Dear colleague,

The light at the centre of a round bump opening, a gap g below the mask, is the sum of two waves: one goes straight through, the other has the phase of a path from the rim. Their interference sets the axial intensity. The eight problems below derive it and end with your case, an opening of radius 10 µm, a wavelength of 436 nm and a gap of 100 µm.

Premises and conventions. The mask fills the plane z = 0, the light travels towards +z, and the wafer plane is z = g > 0. The opening is the disc ρ < a around the axis. The time factor is exp(−iωt), so exp(ikr)/r is an outgoing wave. λ is the wavelength in the gap and k = 2π/λ. The light is monochromatic, is treated as a scalar field U, and arrives as a plane wave at normal incidence. Directly behind the mask I set U = 1 in the opening and U = 0 elsewhere. The space below the mask is homogeneous and lossless, and no wave returns from the wafer. Intensity means I = |U|², in units of the incident intensity.

Below the mask the field obeys ∇²U + k²U = 0 and is outgoing at infinity. Its values U₀ on the plane z = 0 then fix it through the first Rayleigh-Sommerfeld integral,

U(P) = −(1/2π) ∬ U₀ ∂/∂z [exp(ikr)/r] dA.

Here r is the distance from the area element dA to the point P, and z is the height coordinate of P.

PROBLEM 1. From a surface to a line

Take P on the axis at z = g. Reduce the surface integral to a single integral over the distance r.

Solution. An element at radius ρ lies at the distance r = √(ρ² + z²), so ∂r/∂z = z/r. The chain rule gives

∂/∂z [exp(ikr)/r] = (z/r) (ik/r − 1/r²) exp(ikr).

On the axis every element of a thin ring has the same r. The ring therefore contributes with its full area dA = 2πρ dρ. At fixed g, differentiating r² = ρ² + g² gives ρ dρ = r dr. As ρ runs from 0 to a, r runs from g to

R = √(g² + a²),

the distance from the rim to P. With z = g the factor r from the area cancels the 1/r in front of the bracket, and the 2π cancels as well:

U(g) = −g ∫ from g to R of (ik/r − 1/r²) exp(ikr) dr.

Both terms of the kernel have been kept, so this form requires neither a large kr nor a small angle.

PROBLEM 2. Two waves

Evaluate the integral of Problem 1 and check it at vanishing gap.

Solution. The integrand is a total derivative:

d/dr [exp(ikr)/r] = (ik/r − 1/r²) exp(ikr).

The integral is therefore the difference of exp(ikr)/r at its two ends. Multiplying by −g gives

U(g) = exp(ikg) − (g/R) exp(ikR).

The first term is the plane wave that would reach P without a mask. The second has the phase of the path R from the rim. Its amplitude is g/R, the cosine of the angle between the axis and the line from P to the rim. The minus sign comes from the upper end of the integral.

For g → 0 at fixed a, the ratio g/R goes to 0 and exp(ikg) goes to 1. Hence U → 1, which is the value prescribed in the opening.

PROBLEM 3. The rim wave by itself

Exchange clear and opaque areas, so that an opaque dot of radius a sits in a clear plane. Treat the clear plane as the limit of a ring a < ρ < b with b → ∞. Find the axial intensity behind the dot.

Solution. The integrand is the same as before, and r now runs from R to R_b = √(g² + b²). The total derivative of Problem 2 gives

U_ring = (g/R) exp(ikR) − (g/R_b) exp(ikR_b).

As b grows at fixed g, g/R_b goes to 0 and the last term vanishes. What remains is

U_dot = (g/R) exp(ikR),   I_dot = (g/R)².

The dot thus leaves the rim wave alone on the axis, with the opposite sign to the one it has behind the opening. The fields of opening and dot add up to exp(ikg), the field of the clear plane. The dot intensity contains no interference term, so it rises steadily with the gap towards 1.

PROBLEM 4. The intensity and its bounds

Form I = |U|² for the opening. Find a lower and an upper bound at given g, and decide whether the axis can be completely dark.

Solution. Write q = g/R and φ = k(R − g). Taking out the common factor exp(ikg), whose modulus is 1, leaves

I = |1 − q exp(iφ)|² = 1 + q² − 2q cos φ.

Written out, this is the central result:

I = 1 + (g/R)² − 2(g/R) cos[k(R − g)],   R = √(g² + a²).

It is the closed value of the Rayleigh-Sommerfeld integral for every g > 0 under the premises above. With cos φ = 1 − 2 sin²(φ/2) it becomes

I = (1 − q)² + 4q sin²(φ/2).

Since sin² lies between 0 and 1,

(1 − q)² ≤ I ≤ (1 + q)².

For a finite gap and a > 0 we have 0 < q < 1. The lower bound is then positive, and the axis is never completely dark. The rim wave is weaker than the direct wave and cannot cancel it fully.

PROBLEM 5. Gaps at which the bounds are reached

Find the gaps at which I equals one of its two bounds, and the intensity there.

Solution. The bounds are reached when sin²(φ/2) is 0 or 1, that is, when φ = pπ with a positive integer p. In terms of the path difference s = R − g this reads s = pλ/2. From R = g + s follows

a² = R² − g² = s(2g + s),

and solving for the gap gives

g_p = (a² − s²)/(2s) = a²/(pλ) − pλ/4.

The gap is positive for p < 2a/λ. At these gaps R = g_p + s = (a² + s²)/(2s), so

q = (a² − s²)/(a² + s²).

For odd p the two waves add and the upper bound is reached:

I = (1 + q)² = 4/(1 + s²/a²)².

For even p they oppose each other and the lower bound is reached:

I = (1 − q)² = 4/(1 + a²/s²)².

The number 2(R − g)/λ counts the half wavelengths by which the rim path exceeds the direct one. An odd count gives the upper bound and an even count the lower one.

PROBLEM 6. The long-gap formula and its error

Show that for g much larger than a the intensity tends to

I_F = 4 sin²[πa²/(2λg)],

and bound the error at finite g.

Solution. From a² = (R − g)(R + g) the phase is

φ = k a²/(R + g).

Replacing R + g by 2g turns it into

ψ = k a²/(2g) = πa²/(λg).

Replacing q by 1 as well turns I into |1 − exp(iψ)|² = 2 − 2 cos ψ = 4 sin²(ψ/2), which is I_F.

Two errors have been made. The amplitude of the rim wave has changed by 1 − q. The phase has changed by

ψ − φ = k [a²/(2g) − (R − g)] = k(R − g)²/(2g),

where the last step uses a² = 2g(R − g) + (R − g)². The chord between two points of the unit circle is no longer than the arc, so the field changes by at most (1 − q) + (ψ − φ). Both field moduli are at most 2, and the difference of two squares is the sum times the difference. Therefore

|I − I_F| ≤ 4 [(1 − q) + k(R − g)²/(2g)].

Now let a/g → 0 while a²/(λg) stays fixed. Then q → 1. The ratio φ/ψ = 2g/(R + g) also goes to 1, and since ψ is fixed, ψ − φ → 0. The bound vanishes and I → I_F.

If instead g → ∞ at fixed a and λ, both intensities go to 0, and their ratio has to be examined. In I = (1 − q)² + 4q sin²(φ/2) the first term falls as a⁴/(4g⁴). The second behaves as φ², which falls as (πa²/(λg))², the same law as I_F. The ratio I/I_F thus goes to 1.

The condition on the phase is separate from the condition on the amplitude. Besides 1 − q, the quantity k(R − g)²/(2g) has to be small compared with 1, and it contains the wavelength.

PROBLEM 7. Sensitivity to the gap

Find dI/dg at fixed a and λ.

Solution. From dR/dg = g/R follow

dq/dg = 1/R − g²/R³ = a²/R³,
dφ/dg = k(g/R − 1) = −k(R − g)/R.

Differentiating I = 1 + q² − 2q cos φ gives

dI/dg = 2(a²/R³)(q − cos φ) − 2qk[(R − g)/R] sin φ.

The first term comes from the changing strength of the rim wave, the second from its changing phase.

At the gaps of Problem 5 sin φ vanishes and the first term remains. For even p it is 2(a²/R³)(q − 1), which is negative. The intensity is still falling there as the gap grows, so the gap that reaches the lower bound is not itself a minimum of I(g). For odd p the slope is 2(a²/R³)(q + 1), which is positive, and that gap is not a maximum either. The bounds themselves move with g.

PROBLEM 8. Your bump opening

Take a = 10 µm, λ = 436 nm in the gap, and g = 100 µm. Find the axial intensity, compare it with the long-gap formula, and find what a change of the gap by 5 µm either way does.

Solution. The rim distance and the path difference are

R = 100.499 µm,
R − g = 0.4988 µm.

The rim path is longer by 2.288 half wavelengths. The phase and the amplitude ratio are

φ = 7.188 rad,
g/R = 0.9950.

Inserting them into the result of Problem 4 gives

I = 0.760.

The centre of the opening receives this fraction of the incident intensity. A numerical integration over the radius of the opening, with the kernel of Problem 1, gives 0.760 as well. An opaque dot of the same radius would give I_dot = 0.990 at its centre, so in this model the axis behind the dot is brighter than the axis behind the opening.

The long-gap formula gives I_F = 0.792, which is too high by 0.032. The bound of Problem 6 allows an error of 0.092. To separate the two causes, keep the correct phase and set g/R = 1. This gives 4 sin²(φ/2) = 0.764. The step from there to I_F is larger than the step to I, so the larger part of the error comes from the phase.

Problem 5 places your gap between two marks:

p = 3: g = 76.13 µm, I = 3.97
p = 2: g = 114.5 µm, I = 1.44 × 10⁻⁵

Your gap thus lies between a bright centre at the shorter distance and a dark one at the longer distance. The slope from Problem 7 is

dI/dg = −0.112 per µm.

It is negative, so a slightly larger gap darkens the centre. For the finite changes I insert each gap into both formulas:

g = 95.0 µm: I = 1.42, I_F = 1.47
g = 100 µm: I = 0.760, I_F = 0.792
g = 105 µm: I = 0.308, I_F = 0.326

Between the first and the last of these gaps the axial intensity drops by a factor of 4.6. The amplitude ratio g/R changes by 9.9 × 10⁻⁴ over the same range, while the phase φ changes by 0.72 rad. The drop is therefore an interference effect: the rim wave keeps nearly its full strength and turns towards opposition to the direct wave.

The axial intensity is plotted against the gap for the opening and for an opaque dot of the same radius, with a = 10 µm and λ = 436 nm held fixed. Behind the opening it swings between nearly dark and almost four times the incident intensity, and your gap lies on the steep fall from the bright centre near 76 µm to the dark one near 114 µm. Behind the dot, where the rim wave is alone, the intensity stays close to 1 and does not oscillate.

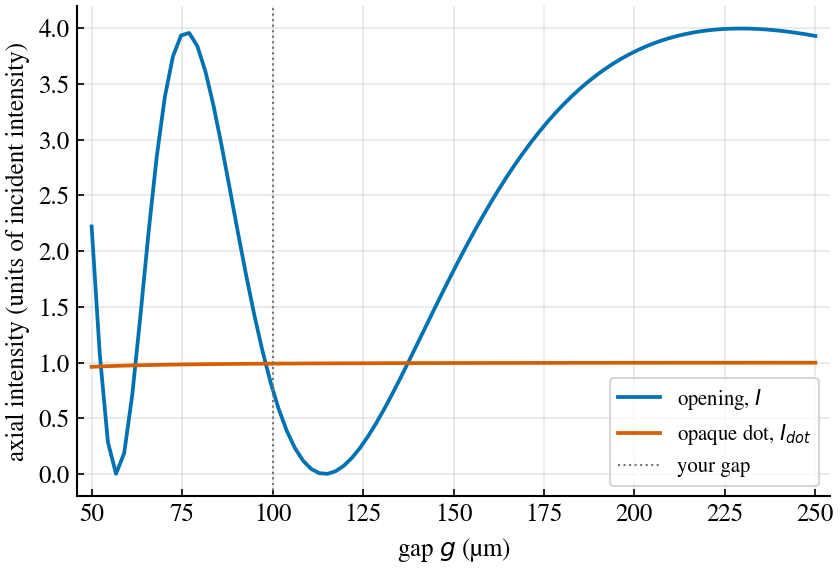

